# Gate capacitance of a GaN HEMT with one subband

The gate capacitance per area of a high-electron-mobility transistor is smaller than the parallel-plate value $\varepsilon/d$ of its barrier, because adding electrons to the channel also raises the channel Fermi level. For one occupied subband this page derives

$$
\frac1C=\frac d\varepsilon+\frac1{q^2}\left\{\frac23\,\gamma n^{-1/3}+\frac{1}{D\left[1-e^{-n/(DkT)}\right]}\right\}.
$$

## Premises and conventions

The elementary charge is $q>0$, and $n$ is the number of channel electrons per area. The $z$ axis points from the gate into the GaN: the metal ends at $z=-d$, the AlGaN barrier fills $-d<z<0$, and GaN fills $z>0$. The permittivities are $\varepsilon$ in the barrier and $\varepsilon_s$ in GaN. The electric field $F$ is positive along $+z$.

1. The problem is one-dimensional, and the bias changes slowly enough for the channel to stay in equilibrium with the grounded source.
2. The net polarisation charge $\sigma$ per area at $z=0$, the gate barrier height $\Phi_B$ and the conduction-band offset $\Delta E_c$ do not depend on bias. The barrier contains no other charge.
3. The channel electrons are the sole space charge in GaN, and the field vanishes deep in the GaN.
4. One subband is occupied. Its bottom lies at $E_0=\gamma n^{2/3}$ with constant $\gamma$, and its density of states per area and energy is a constant $D$.

Energies are measured from the GaN conduction-band edge at $z=0^+$. The channel Fermi level is $E_F$, and that of the gate is $E_F-qV$ at gate voltage $V$.

## Step 1: electrostatics

Gauss's law from $z=0^+$ to deep in the GaN, where the field is zero, gives $\varepsilon_sF(0^+)=qn$. Across the interface it gives $\varepsilon_sF(0^+)-\varepsilon F_b=\sigma$, where $F_b$ is the uniform barrier field. Hence

$$
F_b=\frac{qn-\sigma}{\varepsilon}. \tag{1}
$$

The conduction-band edge has slope $dE_c/dz=qF$. In the barrier it starts at $E_F-qV+\Phi_B$ beside the gate and ends at $\Delta E_c$ beside the GaN, so

$$
\Delta E_c-(E_F-qV+\Phi_B)=qdF_b .
$$

Inserting (1) and solving for the voltage,

$$
qV=\Phi_B-\Delta E_c-\frac{q\sigma d}{\varepsilon}+\frac{q^2d}{\varepsilon}\,n+E_F(n). \tag{2}
$$

The free charge per area on the gate equals $\varepsilon F_b$ plus a constant set by the polarisation at the gate face. By (1) its change is $q\,dn$, so $C=q\,dn/dV$. Differentiating (2), whose first three terms are constant, gives

$$
\frac1C=\frac1q\frac{dV}{dn}=\frac d\varepsilon+\frac1{q^2}\frac{dE_F}{dn}. \tag{3}
$$

## Step 2: the Fermi level

Filling the subband with the Fermi–Dirac distribution gives

$$
n=D\int_{E_0}^{\infty}\frac{dE}{1+e^{(E-E_F)/kT}}=DkT\ln\!\left[1+e^{(E_F-E_0)/kT}\right].
$$

Solving for $E_F$ and inserting $E_0$,

$$
E_F=\gamma n^{2/3}+kT\ln\!\left[e^{n/(DkT)}-1\right]. \tag{4}
$$

The derivative of the first term is $\tfrac23\gamma n^{-1/3}$. That of the second is

$$
kT\,\frac{1}{DkT}\,\frac{e^{n/(DkT)}}{e^{n/(DkT)}-1}=\frac{1}{D\left[1-e^{-n/(DkT)}\right]}.
$$

Their sum, put into (3), is the result stated at the top.

Both terms in braces are positive, so $C<\varepsilon/d$. For $n\gg DkT$ the density-of-states term tends to $1/D$. For $n\ll DkT$, the expansion $1-e^{-x}\approx x$ turns it into $kT/n$.

## Step 3: a value for $\gamma$

The result holds for any constant $\gamma$. To obtain one, add these premises: the electrons have an isotropic mass $m$, their envelope $\psi(z)$ vanishes at $z=0$, and they interact through their mean electrostatic potential. Use the normalised trial envelope

$$
\psi^2=\tfrac12 b^3z^2e^{-bz},\qquad z>0 .
$$

**Kinetic energy.** Per electron, the motion along $z$ contributes

$$
E_{\mathrm{kin}}=\frac{\hbar^2}{2m}\int_0^\infty\psi'^2\,dz=\frac{\hbar^2b^2}{8m}.
$$

**Potential energy.** The fraction of electrons beyond $z$ is

$$
S(z)=\int_z^\infty\psi^2\,dy=e^{-bz}\left(1+bz+\tfrac12b^2z^2\right).
$$

Gauss's law gives the field $qnS/\varepsilon_s$, so the potential energy is $U(z)=(q^2n/\varepsilon_s)\int_0^zS\,dy$. Since $\psi^2=-S'$, integration by parts yields

$$
\langle U\rangle=\frac{q^2n}{\varepsilon_s}\int_0^\infty S^2\,dz=\frac{33}{16}\,\frac{q^2n}{\varepsilon_sb}.
$$

**Choice of $b$.** An electron at $z'$ counts in $S(y)$ for $y<z'$, so

$$
U(z)=\frac{q^2n}{\varepsilon_s}\int_0^\infty\psi^2(z')\min(z,z')\,dz'.
$$

This is linear in $\psi^2$ with a symmetric kernel. Varying $\tfrac12\langle U\rangle$ therefore reproduces the full potential $U$ in the Schrödinger equation, and the quantity to minimise is $E_{\mathrm{kin}}+\tfrac12\langle U\rangle$. Setting its derivative with respect to $b$ to zero,

$$
\frac{\hbar^2b}{4m}=\frac{33}{32}\,\frac{q^2n}{\varepsilon_sb^2}
\quad\Longrightarrow\quad
b^3=\frac{33\,mq^2n}{8\,\varepsilon_s\hbar^2}. \tag{5}
$$

**Subband energy.** Multiplying the left-hand condition in (5) by $b$ shows that $\langle U\rangle=4E_{\mathrm{kin}}$. The subband energy contains the full potential, so $E_0=E_{\mathrm{kin}}+\langle U\rangle=5E_{\mathrm{kin}}$:

$$
E_0=\frac{5\hbar^2b^2}{8m}=\gamma n^{2/3},\qquad
\gamma=\frac{5\hbar^2}{8m}\left(\frac{33\,mq^2}{8\,\varepsilon_s\hbar^2}\right)^{2/3}. \tag{6}
$$

This confirms the power law in premise 4 within the trial-envelope model.

**Meaning of the shift term.** The mean distance of the electrons from the interface is $\langle z\rangle=3/b$. Equations (5) and (6) then give

$$
\frac1{q^2}\,\frac23\gamma n^{-1/3}=\frac{2E_0}{3q^2n}=\frac{55}{96}\,\frac{\langle z\rangle}{\varepsilon_s}.
$$

The subband shift thus acts like a GaN layer of thickness $\tfrac{55}{96}\langle z\rangle$ in series with the barrier. 

**Density of states.** For a parabolic band with one valley and two spins, the states per area up to in-plane wavenumber $k_\parallel$ number $k_\parallel^2/(2\pi)$. With $E-E_0=\hbar^2k_\parallel^2/(2m)$ this gives $D=m/(\pi\hbar^2)$.

## Numerical illustration

Take a model transistor with a 20 nm AlGaN barrier and $n=$ 8 × 10¹² cm$^{-2}$ at 300 K. The assumed parameters are relative permittivities of 9 for the barrier and 9.5 for GaN, and an electron mass of 0.2 free-electron masses. The numbers below belong to this model.

Equation (5) gives $\langle z\rangle=$ 2.54 nm, and (6) gives $E_0=$ 332 meV. The filling parameter is $n/(DkT)=$ 3.70.

Multiplying each term of $1/C$ by $\varepsilon$ expresses it as a thickness of barrier material:

| Term | Equivalent thickness (nm) |
|---|---|
| Barrier, $d$ | 20 |
| Subband shift, $t_s=\dfrac{\varepsilon}{q^2}\,\dfrac23\gamma n^{-1/3}$ | 1.38 |
| Density of states, $t_D=\dfrac{\varepsilon}{q^2D[1-e^{-n/(DkT)}]}$ | 0.610 |
| Sum | 22.0 |

The capacitance per area is therefore

$C=\varepsilon/(d+t_s+t_D)=$ 0.003624 F/m².

The barrier alone would give $\varepsilon/d=$ 0.003984 F/m², so the two channel terms lower the capacitance by 9.04 %. The subband shift contributes more than the density of states.

The full capacitance is compared with the barrier value $\varepsilon/d$ and with $\varepsilon/(d+t_D)$, which omits the subband shift, as the electron density varies at $d=$ 20 nm and $T=$ 300 K, with the permittivities and mass held fixed. Both curves rise with $n$ and stay below $\varepsilon/d$. At the low-density end the density-of-states term causes most of the reduction, while at the density of the model transistor the subband shift causes most of it.

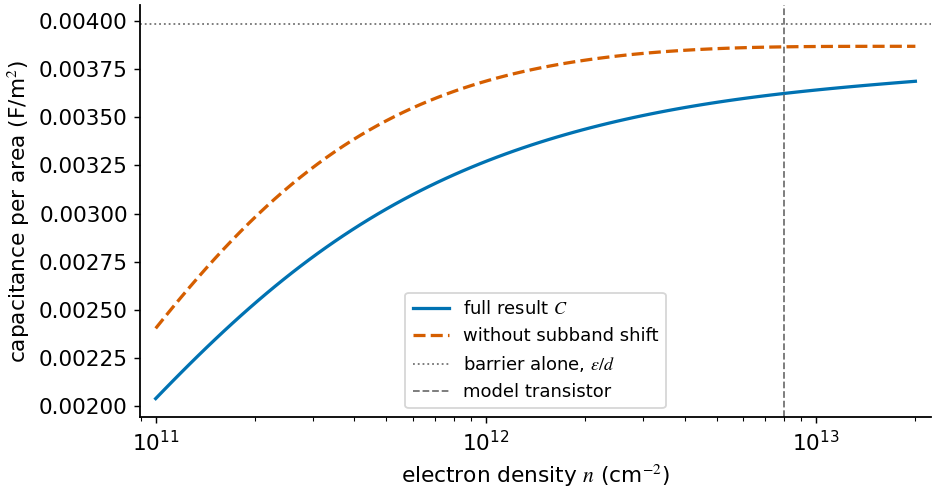

A check without differentiation uses (2) and (4) directly. Solving them for $n$ at gate voltages 1 mV above and below the operating point, and forming $q\,\Delta n/\Delta V$, gives 0.003624 F/m², in agreement with the formula.